# Rys quadrature for two-electron Gaussian integrals

## Definitions and result

Lengths are in bohr and energies in hartree unless another unit is named. A primitive Cartesian Gaussian with centre $\mathbf A$, exponent $\alpha_a>0$ and non-negative integer powers $a_x,a_y,a_z$ is the unnormalised function

$$g_a(\mathbf r)=(x-A_x)^{a_x}(y-A_y)^{a_y}(z-A_z)^{a_z}\,e^{-\alpha_a|\mathbf r-\mathbf A|^2}.$$

Four such functions, centred at $\mathbf A,\mathbf B,\mathbf C,\mathbf D$, define the repulsion integral

$$(ab|cd)=\iint\frac{g_a(\mathbf r)g_b(\mathbf r)\,g_c(\mathbf r')g_d(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'. \tag{1}$$

Its total angular momentum $L$ is defined as the sum of the twelve powers. We write $L=L_x+L_y+L_z$, with $L_x=a_x+b_x+c_x+d_x$ and likewise for $y$ and $z$.

Completing the square merges the two exponentials of the first electron into $K_{ab}\,e^{-p|\mathbf r-\mathbf P|^2}$, where

$$p=\alpha_a+\alpha_b,\qquad \mathbf P=\frac{\alpha_a\mathbf A+\alpha_b\mathbf B}{p},\qquad K_{ab}=e^{-\alpha_a\alpha_b|\mathbf A-\mathbf B|^2/p}.$$

The second electron has $q$, $\mathbf Q$ and $K_{cd}$, defined in the same way. From these we form

$$\rho=\frac{pq}{p+q},\qquad \mathbf R=\mathbf P-\mathbf Q,\qquad T=\rho R^2,\qquad \mathcal N=\frac{2\pi^{5/2}K_{ab}K_{cd}}{pq\sqrt{p+q}}. \tag{2}$$

The Boys functions are

$$F_m(T)=\int_0^1t^{2m}e^{-Tt^2}\,dt,\qquad m=0,1,2,\dots \tag{3}$$

Throughout, $s=t^2$. In this variable $F_m$ is the $m$th moment of the positive weight $e^{-Ts}/(2\sqrt s)$ on $0<s<1$.

The result has three parts.

**Polynomial form.** There is a polynomial $G(s)=\sum_m c_ms^m$ of degree at most $L$ such that

$$(ab|cd)=\mathcal N\int_0^1G(t^2)\,e^{-Tt^2}\,dt=\mathcal N\sum_{m=0}^{L}c_mF_m(T). \tag{4}$$

**Quadrature.** For each $n\ge1$ there are nodes $0<t_1<\dots<t_n<1$, the Rys roots, and weights $w_i>0$, all determined by $n$ and $T$, such that

$$\int_0^1f(t^2)\,e^{-Tt^2}\,dt=\sum_{i=1}^nw_i\,f(t_i^2) \tag{5}$$

for every polynomial $f(s)$ of degree at most $2n-1$. The smallest $n$ with $2n-1\ge L$ therefore gives

$$(ab|cd)=\mathcal N\sum_{i=1}^nw_i\,G(t_i^2),\qquad n=\lfloor L/2\rfloor+1. \tag{6}$$

**Limits.** Let $\tau_i$ be the positive zeros of the Legendre polynomial $P_{2n}$, and $\omega_i$ their weights in the $2n$-point Gauss–Legendre rule on $[-1,1]$. Let $r_i$ be the positive zeros of the Hermite polynomial $H_{2n}$, and $\eta_i$ their weights in the $2n$-point Gauss–Hermite rule for $e^{-r^2}$ on the real line. With the zeros in ascending order and $n$ fixed,

$$\begin{aligned}T\to0:&\qquad t_i\to\tau_i,&w_i&\to\omega_i,\\ T\to\infty:&\qquad T\,t_i^2\to r_i^2,&\sqrt T\,w_i&\to\eta_i.\end{aligned} \tag{7}$$

## First derivation: Gaussian transform and orthogonal polynomials

### Reduction to one integral

The Coulomb kernel is a superposition of Gaussians,

$$\frac1{|\mathbf r-\mathbf r'|}=\frac2{\sqrt\pi}\int_0^\infty e^{-u^2|\mathbf r-\mathbf r'|^2}\,du. \tag{8}$$

The integral (1) converges absolutely and the integrand of (8) is positive, so Fubini's theorem allows the $u$ integration to be done last. At fixed $u$ the six-dimensional integral is a product of three two-dimensional integrals, one for each Cartesian direction.

For the $x$ direction put $\xi_1=x-P_x$ and $\xi_2=x'-Q_x$. The exponential is $e^{-E}$, with

$$E=p\xi_1^2+q\xi_2^2+u^2(\xi_1-\xi_2+R_x)^2.$$

The part of $E$ that is quadratic in $\boldsymbol\xi=(\xi_1,\xi_2)$ has the matrix

$$M=\begin{pmatrix}p+u^2&-u^2\\-u^2&q+u^2\end{pmatrix},\qquad \det M=(p+q)(\rho+u^2).$$

Now change the variable of integration from $u$ to $t$ by

$$s=t^2=\frac{u^2}{\rho+u^2},\qquad u^2=\frac{\rho s}{1-s},\qquad du=\frac{\sqrt\rho\,dt}{(1-t^2)^{3/2}}. \tag{9}$$

This maps $0\le u<\infty$ onto $0\le t<1$ and turns the determinant into $\det M=pq/(1-s)$.

To locate the minimum of $E$, write $\Delta=\xi_1-\xi_2+R_x$. The gradient vanishes when $p\xi_1=-u^2\Delta$ and $q\xi_2=u^2\Delta$. Inserting these in the definition of $\Delta$ gives $\Delta=R_x-u^2\Delta/\rho$, so that $\Delta=(1-s)R_x$ and $u^2\Delta=\rho sR_x$. The minimum therefore lies at $\boldsymbol\xi=\boldsymbol\mu$, where

$$\mu_1=-\frac{\rho sR_x}{p},\qquad \mu_2=\frac{\rho sR_x}{q}. \tag{10}$$

The value there is $\rho s^2R_x^2+\rho s(1-s)R_x^2=\rho sR_x^2$, and hence

$$E=\rho sR_x^2+(\boldsymbol\xi-\boldsymbol\mu)^{\mathsf T}M(\boldsymbol\xi-\boldsymbol\mu).$$

Thus $e^{-E}$ is $\pi(\det M)^{-1/2}e^{-\rho sR_x^2}$ times a normalised Gaussian distribution. Its mean is $\boldsymbol\mu$, and its covariance matrix $\sigma=(2M)^{-1}$ has the elements

$$\sigma_{11}=\frac1{2p}\Big(1-\frac{\rho s}p\Big),\qquad \sigma_{22}=\frac1{2q}\Big(1-\frac{\rho s}q\Big),\qquad \sigma_{12}=\frac s{2(p+q)}. \tag{11}$$

Denote averages over this distribution by angle brackets, and define

$$I_x(s)=\big\langle(x-A_x)^{a_x}(x-B_x)^{b_x}(x'-C_x)^{c_x}(x'-D_x)^{d_x}\big\rangle,$$

with $I_y$ and $I_z$ defined likewise. The three directions together contribute

$$\frac{\pi^3(1-t^2)^{3/2}}{(pq)^{3/2}}\,e^{-Tt^2}\,I_xI_yI_z.$$

The factor $(1-t^2)^{3/2}$ cancels the denominator of $du$ in (9). The remaining constants, including $2/\sqrt\pi$ and $K_{ab}K_{cd}$, combine to $\mathcal N$. We obtain the integral in (4), with

$$G(s)=I_x(s)\,I_y(s)\,I_z(s). \tag{12}$$

### The degree of the integrand

The quantity averaged in $I_x$ is a polynomial in $\xi_1$ and $\xi_2$ of total degree $L_x$, with coefficients independent of $s$. The averages of its monomials follow from the generating function of a Gaussian distribution,

$$\big\langle e^{\mathbf k\cdot\boldsymbol\xi}\big\rangle=\exp\!\big(\mathbf k\cdot\boldsymbol\mu+\tfrac12\mathbf k^{\mathsf T}\sigma\mathbf k\big). \tag{13}$$

By (10) and (11), the exponent is of first degree in $s$, and each of its terms carries at least one power of $\mathbf k$. A term of order $j$ in $\mathbf k$ in the expansion of (13) therefore contains at most $j$ powers of $s$. It follows that $I_x$ is a polynomial of degree at most $L_x$, and that $G$ has degree at most $L$. Integration term by term gives the sum in (4).

### The rule with n nodes

For real polynomials in $s$ define

$$(f,g)=\int_0^1f(t^2)\,g(t^2)\,e^{-Tt^2}\,dt.$$

The weight is positive, so this is an inner product. Gram–Schmidt orthogonalisation of $1,s,s^2,\dots$ yields a unique monic polynomial $\phi_n(s)$ of degree $n$ that is orthogonal to all polynomials of lower degree.

Suppose that $\phi_n$ changed sign at fewer than $n$ points $z_j$ of $(0,1)$. The product of $\phi_n$ with $\prod_j(s-z_j)$ would then keep one sign on the interval and have a non-zero integral, contrary to orthogonality. Hence $\phi_n$ has $n$ simple zeros $s_i$ in $(0,1)$, and we set $t_i=\sqrt{s_i}$. The weights are defined through the Lagrange polynomials of these zeros:

$$\ell_i(s)=\prod_{j\ne i}\frac{s-s_j}{s_i-s_j},\qquad w_i=\int_0^1\ell_i(t^2)\,e^{-Tt^2}\,dt. \tag{14}$$

Let $f$ have degree at most $2n-1$. Division by $\phi_n$ gives $f=\phi_nf_1+f_0$, where $f_1$ and $f_0$ have degree at most $n-1$. The integral of the first term is $(\phi_n,f_1)=0$. The remainder agrees with $f$ at the $n$ zeros, so $f_0=\sum_if(s_i)\,\ell_i$, and integrating it gives (5). Applied to $f=\ell_i^2$, of degree $2n-2$, equation (5) gives $w_i=(\ell_i,\ell_i)>0$. Applied to $f=G$ it gives (6).

No rule with fewer nodes serves all polynomials of degree $L$. If a rule has $k$ nodes $z_j$ with $2k\le L$, it assigns zero to $\prod_j(s-z_j)^2$, whose integral is positive.

The count in (6) rests on the degree in $t^2$. As a polynomial in $t$, $G(t^2)$ has degree up to $2L$, and by the same argument a rule for arbitrary polynomials of that degree in $t$ needs $L+1$ nodes. The rule (5) imposes no condition on the odd powers of $t$, which are absent from (4).

### The two limits

Extend the interval to $-1\le t\le1$. The function $\phi_n(t^2)$ is an even polynomial of degree $2n$ in $t$. With the weight $e^{-Tt^2}$ it is orthogonal to the lower even powers by construction, and to all odd powers by parity. It is therefore the monic orthogonal polynomial of degree $2n$ for that weight on $[-1,1]$. The nodes $\pm t_i$, each with weight $w_i$, form the corresponding $2n$-point Gauss rule.

The Gram–Schmidt coefficients are rational functions of finitely many moments, and their denominators do not vanish for a positive weight. Simple zeros depend continuously on the coefficients, and the weights (14) depend continuously on the zeros and moments. Convergence of the moments thus implies convergence of the rule.

As $T\to0$ the moments tend to those of the constant weight on $[-1,1]$, whose orthogonal polynomials are the Legendre polynomials. This proves the first line of (7).

For large $T$ put $r=\sqrt T\,t$. The rule acquires nodes $\pm\sqrt T\,t_i$ and weights $\sqrt T\,w_i$, and it belongs to the weight $e^{-r^2}$ on $[-\sqrt T,\sqrt T]$. Each moment converges to that of $e^{-r^2}$ on the whole line, whose orthogonal polynomials are the Hermite polynomials. This proves the second line of (7).

## Second derivation: electrostatics and the moment problem

### The integral for L = 0

For $L=0$, equation (1) is the electrostatic interaction energy of two spherical Gaussian clouds with charges $K_{ab}(\pi/p)^{3/2}$ and $K_{cd}(\pi/q)^{3/2}$. Regard the normalised clouds as independent probability distributions. Variances add under convolution, and $1/p+1/q=1/\rho$, so the separation $\mathbf r-\mathbf r'$ has a Gaussian distribution of exponent $\rho$ centred at $\mathbf R$.

The mean of $1/|\mathbf r-\mathbf r'|$ is then the potential of a unit Gaussian charge at distance $R$ from its centre. By the shell theorem, the shells inside $R$ act as a point charge, and each outer shell contributes its charge divided by its radius. The potential is

$$4\pi\Big(\frac\rho\pi\Big)^{3/2}\left[\frac1R\int_0^Rr^2e^{-\rho r^2}dr+\int_R^\infty r\,e^{-\rho r^2}dr\right]=\frac2R\sqrt{\frac\rho\pi}\int_0^Re^{-\rho r^2}dr.$$

Here the first integral has been integrated by parts, and its boundary term has cancelled the second integral. With $r=Rt$ the right side becomes $2\sqrt{\rho/\pi}\,F_0(\rho R^2)$, a form that extends to $R=0$ by continuity. Multiplication by the two charges gives

$$(ab|cd)=\mathcal N F_0(\rho R^2)\qquad(L=0). \tag{15}$$

### Higher angular momenta by differentiation

Derivatives of a Gaussian with respect to its centre generate Hermite polynomials:

$$\frac{\partial^k}{\partial P_x^k}\,e^{-p(x-P_x)^2}=p^{k/2}H_k\big(\sqrt p\,(x-P_x)\big)\,e^{-p(x-P_x)^2}.$$

Since $H_k$ has degree $k$, these polynomials form a basis. There are therefore coefficients $E_k$, independent of $x$, with

$$(x-A_x)^{a_x}(x-B_x)^{b_x}e^{-p(x-P_x)^2}=\sum_{k=0}^{a_x+b_x}E_k\,\frac{\partial^k}{\partial P_x^k}\,e^{-p(x-P_x)^2}.$$

The same expansion applies to each direction and to both electrons. The coefficients and $\mathcal N$ are evaluated at the actual geometry and held fixed, while $\mathbf P$ and $\mathbf Q$ are treated as free variables in the Gaussians.

Gaussian decay allows the derivatives to be taken outside the integral (1). What remains inside is the integral (15), which depends on the centres through $\mathbf R$, so that $\partial/\partial\mathbf P=\partial/\partial\mathbf R$ and $\partial/\partial\mathbf Q=-\partial/\partial\mathbf R$. Consequently

$$(ab|cd)=\mathcal N\,\mathcal D\,F_0(\rho R^2), \tag{16}$$

where $\mathcal D$ is a differential operator in $\mathbf R$ with constant coefficients and order at most $L$.

Differentiation of (3) gives $dF_m/dT=-F_{m+1}$, and hence

$$\frac{\partial}{\partial R_x}F_m(\rho R^2)=-2\rho R_x\,F_{m+1}(\rho R^2).$$

A derivative acting on a polynomial in $\mathbf R$ times $F_m$ thus raises the Boys index by at most one. After at most $L$ derivatives, (16) is a linear combination $\mathcal N\sum_{m=0}^Lc_mF_m(T)$. Inserting (3) proves (4), with

$$G(s)=e^{\rho sR^2}\,\mathcal D\,e^{-\rho sR^2}. \tag{17}$$

### The finite moment problem

By linearity, (5) is equivalent to the $2n$ equations

$$\sum_{i=1}^nw_i\,s_i^m=F_m(T),\qquad m=0,\dots,2n-1. \tag{18}$$

To solve them, form the two Hankel matrices

$$S_{jk}=F_{j+k},\qquad U_{jk}=F_{j+k+1},\qquad j,k=0,\dots,n-1.$$

For a real non-zero vector $\mathbf v$, let $v(s)=\sum_jv_js^j$. The quadratic forms of $S$, $U$ and $S-U$ are the integrals over $0<t<1$ of $v(t^2)^2e^{-Tt^2}$ multiplied by $1$, $t^2$ and $1-t^2$ respectively. All three matrices are therefore positive definite.

By the spectral theorem for a symmetric matrix and a positive definite metric, the problem

$$U\mathbf v_i=s_i\,S\mathbf v_i,\qquad \mathbf v_i^{\mathsf T}S\mathbf v_j=\delta_{ij} \tag{19}$$

has $n$ real eigenvalues and a complete set of eigenvectors. Since $s_i=\mathbf v_i^{\mathsf T}U\mathbf v_i$ and $1-s_i=\mathbf v_i^{\mathsf T}(S-U)\mathbf v_i$, every eigenvalue lies in $(0,1)$.

Put $X=S^{-1}U$, and let $\mathbf e_0,\dots,\mathbf e_{n-1}$ be the coordinate unit vectors. For $j\le n-2$, column $j$ of $U$ equals column $j+1$ of $S$. Hence $X\mathbf e_j=\mathbf e_{j+1}$, and $\mathbf e_j=X^j\mathbf e_0$ for all $j\le n-1$. The symmetry of $U$ gives $X^{\mathsf T}S=SX$, and therefore

$$\begin{aligned}F_{j+k}&=\mathbf e_j^{\mathsf T}S\,\mathbf e_k=\mathbf e_0^{\mathsf T}SX^{j+k}\mathbf e_0,\\ F_{j+k+1}&=\mathbf e_j^{\mathsf T}SX\mathbf e_k=\mathbf e_0^{\mathsf T}SX^{j+k+1}\mathbf e_0.\end{aligned}$$

Between them these relations cover every index from $0$ to $2n-1$. Expanding $\mathbf e_0=\sum_i(\mathbf v_i^{\mathsf T}S\mathbf e_0)\,\mathbf v_i$ and using $X\mathbf v_i=s_i\mathbf v_i$ turns them into (18), with

$$w_i=(\mathbf v_i^{\mathsf T}S\mathbf e_0)^2. \tag{20}$$

The vectors $X^j\mathbf e_0$ span the whole $n$-dimensional space, and they lie in the span of the projections of $\mathbf e_0$ on the eigenspaces of $X$. There must then be $n$ distinct eigenvalues, with none of the projections vanishing. The nodes are thus distinct and the weights positive. Once the nodes are known, the first $n$ equations of (18) are a non-singular Vandermonde system for the same weights.

If $L\le2n-1$, every $F_m$ in (4) can be replaced by the sum (18). Interchanging the two finite sums gives (6).

### The two limits from the moments

Let $\chi(s)=\sum_{k=0}^nb_ks^k$ be a polynomial of degree $n$ that vanishes at the nodes. Equation (18) gives

$$\sum_{k=0}^nb_kF_{k+j}=\sum_iw_i\,s_i^j\,\chi(s_i)=0,\qquad j=0,\dots,n-1. \tag{21}$$

Because $S$ is invertible, these equations fix the ratios $b_k/b_n$, and fix them as continuous functions of the moments. We solve them in both limits with the identity

$$\sum_{k=0}^n(-1)^k\binom nk f(k)=0\qquad(\deg f<n), \tag{22}$$

which states that the $n$th finite difference of a polynomial of lower degree vanishes. The rising factorial is written $(z)_n=z(z+1)\cdots(z+n-1)$.

At $T=0$ the moments are $F_m=1/(2m+1)$. Take $b_k=(-1)^k\binom nk(k+\tfrac12)_n$. The denominator of $F_{k+j}$ is $2(k+j+\tfrac12)$, which cancels one factor of the rising factorial for each $j\le n-1$. A polynomial of degree $n-1$ in $k$ remains, so (21) follows from (22). The power series

$$P_{2n}(t)=\frac{(-1)^n}{n!}\sum_{k=0}^n(-1)^k\binom nk\big(k+\tfrac12\big)_n\,t^{2k}$$

shows that $\chi(t^2)$ is proportional to $P_{2n}(t)$. Hence $t_i\to\tau_i$.

For large $T$, multiply (18) by $T^{m+1/2}$. The scaled nodes $Ts_i$ and weights $\sqrt T\,w_i$ solve the moment problem for

$$T^{m+1/2}F_m(T)=\tfrac12\,\gamma\big(m+\tfrac12,T\big)\;\longrightarrow\;\tfrac12\,\Gamma\big(m+\tfrac12\big), \tag{23}$$

where $\gamma$ is the lower incomplete gamma function. The limiting Hankel matrix is positive definite, since its elements are the integrals of $r^{2(j+k)}e^{-r^2}$ over $r>0$. Now take $b_k=(-1)^k\binom nk/\Gamma(k+\tfrac12)$. The ratio $\Gamma(k+j+\tfrac12)/\Gamma(k+\tfrac12)=(k+\tfrac12)_j$ is a polynomial of degree $j<n$ in $k$, so (22) again gives (21). Comparison with

$$H_{2n}(r)=(-4)^n\,\Gamma\big(n+\tfrac12\big)\sum_{k=0}^n(-1)^k\binom nk\frac{r^{2k}}{\Gamma(k+\frac12)}$$

shows that $Ts_i\to r_i^2$.

In each limit the Vandermonde system for the weights stays non-singular. The positive half of the Gauss–Legendre rule solves the first limiting system, and the positive half of the Gauss–Hermite rule solves the second. The weights therefore converge as stated in (7).

### Agreement of the two constructions

Equation (21) says that $\chi$ is orthogonal to $1,s,\dots,s^{n-1}$, so $\chi$ is proportional to $\phi_n$. The two routes therefore give the same nodes and, through the Vandermonde system, the same weights. In the first route the integrand at fixed $t$ is linear in each charge distribution and equals $\mathcal Ne^{-\rho sR^2}$ for $L=0$. Applying $\mathcal D$ to it shows that (12) and (17) are the same polynomial.

## Five roots for a (dd|dd) integral in FeO

Four d functions have $L=8$. They require $n=5$, and the rule is built from $F_0,\dots,F_9$.

Rock-salt FeO has the compiled cubic lattice constant $a_{\rm cell}$ = 4.334 Å (Kolorenč 2008). Its Fe sites form a face-centred cubic lattice, in which nearest neighbours are separated by $\mathbf R=\tfrac12a_{\rm cell}(1,1,0)$, a distance of 3.06 Å. On each of two such sites place the model orbital $g=xy\,e^{-\alpha r^2}$, with coordinates measured from the site along the cube axes. We use two assumed exponents, $\alpha$ = 0.3 bohr$^{-2}$ and $\alpha$ = 2 bohr$^{-2}$. The numbers below belong to this model orbital.

Take $g_a=g_b$ on one site and $g_c=g_d$ on the other. Then $p=q=2\alpha$, $\rho=\alpha$ and $K_{ab}=K_{cd}=1$. Also $T=\alpha a_{\rm cell}^2/2$ and $\alpha R_x^2=\alpha R_y^2=T/2$. The two exponents give $T_1$ = 10.06 and $T_2$ = 67.08.

In the first route $I_z=1$ and $I_x=I_y=\langle\xi_1^2\xi_2^2\rangle$. The generating function (13) gives

$$\langle\xi_1^2\xi_2^2\rangle=(\mu_1^2+\sigma_{11})(\mu_2^2+\sigma_{22})+4\mu_1\mu_2\sigma_{12}+2\sigma_{12}^2.$$

Here $\mu_1^2=\mu_2^2=-\mu_1\mu_2=Ts^2/(8\alpha)$, $\sigma_{11}=\sigma_{22}=(2-s)/(8\alpha)$ and $\sigma_{12}=s/(8\alpha)$. Hence $I_x=Y(s)/(8\alpha)^2$, with

$$Y(s)=4-4s+(3+4T)s^2-6Ts^3+T^2s^4. \tag{24}$$

In the second route each electron contributes the operator $1/(4\alpha)+(4\alpha)^{-2}\,\partial^2/\partial R_x^2$ for the $x$ direction. Its square, applied to $e^{-\alpha sR_x^2}$ as in (17), gives the same $Y(s)/(8\alpha)^2$. The polynomial $G$ is proportional to $Y^2$, so for $T>0$ it attains the degree $L=8$.

We have $\mathcal N=\tfrac14(\pi/\alpha)^{5/2}$ and $\int g^2\,d^3r=(\pi/2\alpha)^{3/2}/(4\alpha)^2$. Dividing $(ab|cd)$ by the square of the latter gives the Coulomb integral of the normalised orbitals,

$$J=\frac18\sqrt{\frac\alpha\pi}\,\sum_{i=1}^5w_i\,Y(t_i^2)^2=\frac18\sqrt{\frac\alpha\pi}\;\mathbf h^{\mathsf T}S\,\mathbf h. \tag{25}$$

The last form is the Boys expansion (4), with $\mathbf h$ the vector of the five coefficients in (24). Solving (19) for the nodes and (18) for the weights gives the following values.

| $i$ | $t_i(0)=\tau_i$ | $t_i(T_1)$ | $w_i(T_1)$ | $\sqrt{T_1}\,t_i(T_1)$ | $\sqrt{T_2}\,t_i(T_2)$ | $r_i$ |
|---|---|---|---|---|---|---|
| 1 | 0.1489 | 0.1010 | 0.1825 | 0.3205 | 0.3429 | 0.3429 |
| 2 | 0.4334 | 0.3043 | 0.08060 | 0.9652 | 1.0366 | 1.0366 |
| 3 | 0.6794 | 0.5109 | 0.01510 | 1.6206 | 1.7567 | 1.7567 |
| 4 | 0.8651 | 0.7212 | 0.001122 | 2.2877 | 2.5327 | 2.5327 |
| 5 | 0.9739 | 0.9204 | 3.421 × 10⁻⁵ | 2.9196 | 3.4362 | 3.4362 |

At $T_2$ the scaled nodes agree with the Hermite zeros to the figures shown. At $T_1$ the limiting formula would put the last node at $r_5/\sqrt{T_1}$ = 1.08, outside the interval that contains the Rys roots.

The scaled nodes $\sqrt T\,t_i$ of the rule with $n=5$ are plotted against $T$, with the Hermite zeros $r_i$ marked as points at $T_2$ = 67.08. They grow as $\sqrt T\,\tau_i$ for small $T$ and level off at $r_i$ for large $T$, in accordance with (7). The value $T_1$ = 10.06 lies in the crossover, where all five are still below their Hermite limits.

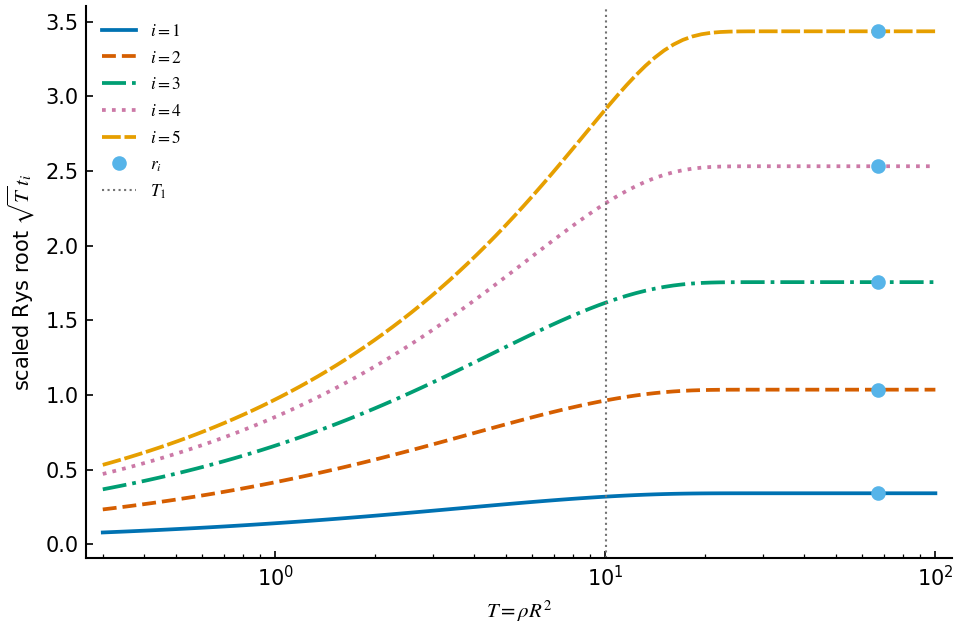

For the smaller exponent the five-node sum in (25) gives $J$ = 0.185710 hartree, or 5.05 eV. The Boys expansion gives 0.185710 hartree.

The error of the four-node rule follows from the leading coefficient of $Y^2$. The difference $Y^2-T^4\phi_4^2$ has degree at most $7$, so that rule reproduces its integral. The rule assigns zero to $\phi_4^2$, and its result $J^{(4)}$ therefore falls short by

$$J-J^{(4)}=\frac18\sqrt{\frac\alpha\pi}\;T^4\,(\phi_4,\phi_4)>0. \tag{26}$$

At $T_1$ we find $J^{(4)}$ = 0.185653 hartree, a deficit of 1.56 meV.

If both orbitals are put on the same site, then $T=0$ and $Y=4-4s+3s^2$. The degree of $G$ drops to $4$, so three nodes suffice for this particular integral. For the smaller exponent its value is 11.5 eV.

## What each route assumes

**Shared premises.** Both routes take primitive Gaussians with real centres, real positive exponents and polynomial prefactors, and both use the Coulomb kernel. These premises make $T$ real and non-negative and the weight in (3) positive. The limits (7) are taken at fixed $n$.

Since the rule is determined by $n$ and $T$, all Cartesian components of a quartet of shells with given centres and exponents share one set of nodes and weights. So do their linear combinations, including the real solid harmonics. For contracted functions, (6) applies to each primitive quartet with its own $T$.

**The first route** assumes that the kernel is the superposition of Gaussians (8), and that the orders of integration may be exchanged. It uses the separation of a Gaussian into Cartesian factors, which yields the product form (12). Its quadrature step needs a positive weight on an interval, and its limits use the characterisation of the Legendre and Hermite polynomials by orthogonality. It does not use the derivative relation between the Boys functions.

Because this route works at fixed $u$, it also covers the kernel $\operatorname{erf}(\kappa|\mathbf r-\mathbf r'|)/|\mathbf r-\mathbf r'|$ with $\kappa>0$, which is (8) cut off at $u=\kappa$. The polynomial $G$ is unchanged, and the $t$ integral ends at $t_{\rm c}=\kappa/\sqrt{\rho+\kappa^2}$. Rescaling the interval gives a rule with the same $n$, with nodes $t_{\rm c}\,t_i(t_{\rm c}^2T)$ and weights $t_{\rm c}\,w_i(t_{\rm c}^2T)$.

**The second route** assumes the shell theorem for the Coulomb kernel, the dependence of that kernel on $\mathbf r-\mathbf r'$ alone, and differentiation under the integral sign. Its bound on the degree comes from $dF_m/dT=-F_{m+1}$. Its limits use the power series of $P_{2n}$ and $H_{2n}$ to identify the nodes. It uses neither the transform (8) nor polynomial division.

Its quadrature step takes as input the $2n$ numbers $F_0,\dots,F_{2n-1}$. Positive definiteness of $S$, together with the Hankel structure, gives real distinct nodes and positive weights. Positive definiteness of $U$ and $S-U$ is the additional premise that confines the nodes to $(0,1)$.

For even $L$ the highest moment, $F_{2n-1}=F_{L+1}$, occurs in the last diagonal element of $U$ but neither in $S$ nor in (4). Replacing it by any real number still yields $n$ real nodes $s_i$, not necessarily in $(0,1)$, and positive weights that reproduce $F_0,\dots,F_L$. The (dd|dd) integrals are thus given by a one-parameter family of five-node rules, and the Rys rule is the member that also reproduces $F_9$.